SIZING A SENSE AMPLIFIER SHARED BY FOUR COLUMNS

PROBLEM

A static memory array has one sense amplifier for every four columns. Each column has a pair of bit lines, precharged to V_DD. In a read, the word line opens the cells of all four columns, and in each column one line of the pair falls by the swing ΔV. A multiplexer passes the difference of one selected pair to the amplifier. All four discharged lines are then recharged to V_DD.

Given:
– supply voltage V_DD = 0.8 V
– cells on each bit line: N = 256
– required swing: ΔV = kσ with k = 6, where σ is the standard deviation of the amplifier offset

Assumed parameters of the model:
– bit-line capacitance per cell: c = 0.2 fF
– matching coefficient: A_VT = 2 mV µm
– switched amplifier capacitance per unit of A: κ = 40 fF/µm²

Conventions and premises:
– A is the gate area (width × length) of each of the two matched input transistors. All other amplifier transistors scale with A.
– The offset is Gaussian with zero mean and equals the threshold difference of the input pair, so σ = A_VT/√A.
– The multiplexer passes the full ΔV, and the bit-line capacitance C = Nc does not depend on A.
– The amplifier is cut off from the bit lines before it fires.
– Energy means energy drawn from the supply per read, for one amplifier and its four columns. Word-line and control energy do not depend on A and are left out.

Find:
(a) the bit-line and amplifier energies as functions of A
(b) the area of least total energy, with the swing and energies there
(c) the new optimum if each bit line carries twice as many cells
(d) the energy penalty if the area is chosen as though one column were discharged, while four are

SOLUTION

(a) Energies as functions of area

Swing. The amplifier decides by the sign of ±ΔV + V_os, where V_os is its offset. One of the two data values is misread if |V_os| > ΔV. For a Gaussian offset and ΔV = kσ, the fraction of such amplifiers is

P = erfc(k/√2) = 1.97 × 10⁻⁹.

Holding P fixed holds k fixed. The swing is then

ΔV = k A_VT/√A.

Bit lines. Recharging one line by ΔV takes the charge CΔV from a supply at V_DD. The energy drawn is

∫ V_DD i dt = V_DD C ΔV.

Four lines are recharged, one per column:

E_bl = 4V_DD C ΔV = a/√A, with a = 4V_DD C k A_VT.

Amplifier. Its switched capacitance κA is discharged fully and recharged to V_DD once per read. The same charge argument, with ΔV replaced by V_DD, gives

E_sa = κA V_DD² = bA, with b = κV_DD².

Numbers:

C = 256 × 0.2 fF = 51.2 fF

a = 4 × 51.2 fF × 0.8 V × 6 × 2 mV µm = 1.97 fJ µm

b = 40 fF/µm² × (0.8 V)² = 25.6 fJ/µm²

Units: a/√A is in fJ µm/µm = fJ, and bA is in (fJ/µm²) µm² = fJ.

(b) Area of least energy

Total energy:

E(A) = a/√A + bA.

Derivative:

dE/dA = −(a/2) A^(−3/2) + b.

It vanishes at A^(3/2) = a/(2b), so

A* = (a/(2b))^(2/3).

Since a/2 = b A*^(3/2), the derivative is also

dE/dA = b [1 − (A*/A)^(3/2)].

It is negative for A < A* and positive for A > A*. Hence A* is the global minimum over A > 0.

Energy split. From a = 2b A*^(3/2),

E_bl(A*) = a/√A* = 2bA* = 2 E_sa(A*).

At the optimum the bit lines take two thirds of the total and the amplifier one third:

E* = 3bA*.

Numbers:

A* = [1.97 fJ µm / (2 × 25.6 fJ/µm²)]^(2/3) = 0.114 µm²

ΔV* = 6 × 2 mV µm / √(0.114 µm²) = 35.6 mV

E_bl = 5.83 fJ
E_sa = 2.91 fJ
E* = 8.74 fJ

The swing is below V_DD, as a precharged line requires.

Check on both sides of the optimum:

Half of A*, 0.0569 µm²: E = 9.70 fJ
A* itself, 0.114 µm²: E = 8.74 fJ
Twice A*, 0.228 µm²: E = 9.95 fJ

Halving and doubling the area both raise the energy.

Energy per read, in total and for the bit lines and the amplifier separately, is plotted against the gate area A for four columns with 256 cells on each bit line, V_DD = 0.8 V and k = 6, with c, A_VT and κ as assumed above. The total has a shallow minimum at A*, where the bit-line curve is twice as high as the amplifier curve. The two curves cross only at a larger area, so equal energies do not mark the optimum.

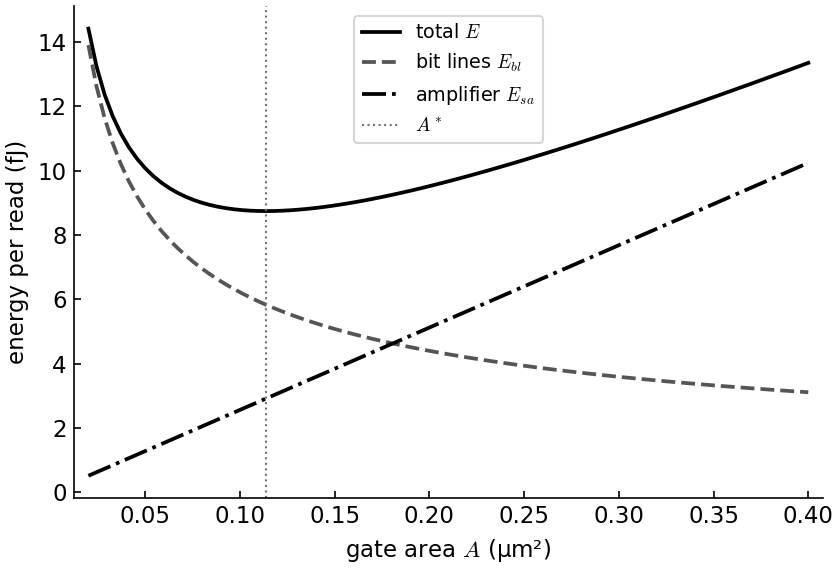

(c) Twice as many cells per bit line

C enters a linearly and does not enter b. With V_DD, k, A_VT, κ and the number of columns fixed:

A* ∝ C^(2/3)
ΔV* ∝ A*^(−1/2) ∝ C^(−1/3)
E* = 3bA* ∝ C^(2/3)

For 512 cells on each bit line, C doubles:

A* → 2^(2/3) × 0.114 µm² = 0.181 µm²
ΔV* → 2^(−1/3) × 35.6 mV = 28.2 mV
E* → 2^(2/3) × 8.74 fJ = 13.9 fJ

The energy grows by the factor 1.59, less than the capacitance does.

(d) Area chosen for one discharged column

With one column in the energy count, a is replaced by a/4. The resulting area is

A₁ = (a/(8b))^(2/3) = 4^(−2/3) A* = 0.0452 µm².

Four columns still discharge. To price this choice, write A = xA*. With a = 2b A*^(3/2),

E = bA* (2/√x + x),

and division by E* = 3bA* gives

E/E* = (2/√x + x)/3.

Here x = 4^(−2/3) and 1/√x = 4^(1/3):

E/E* = [2 × 4^(1/3) + 4^(−2/3)]/3 = 1.19.

The energy is 1.19 × 8.74 fJ = 10.4 fJ, which is 19.1 % above the minimum. The smaller amplifier needs the swing

ΔV = 4^(1/3) × 35.6 mV = 56.5 mV,

and all four columns pay for it. The three unselected columns therefore belong in a.

RESULT

For four discharged columns per amplifier,

A* = [2k C A_VT/(κV_DD)]^(2/3) = 0.114 µm²,

with E_bl = 2E_sa and A* ∝ C^(2/3).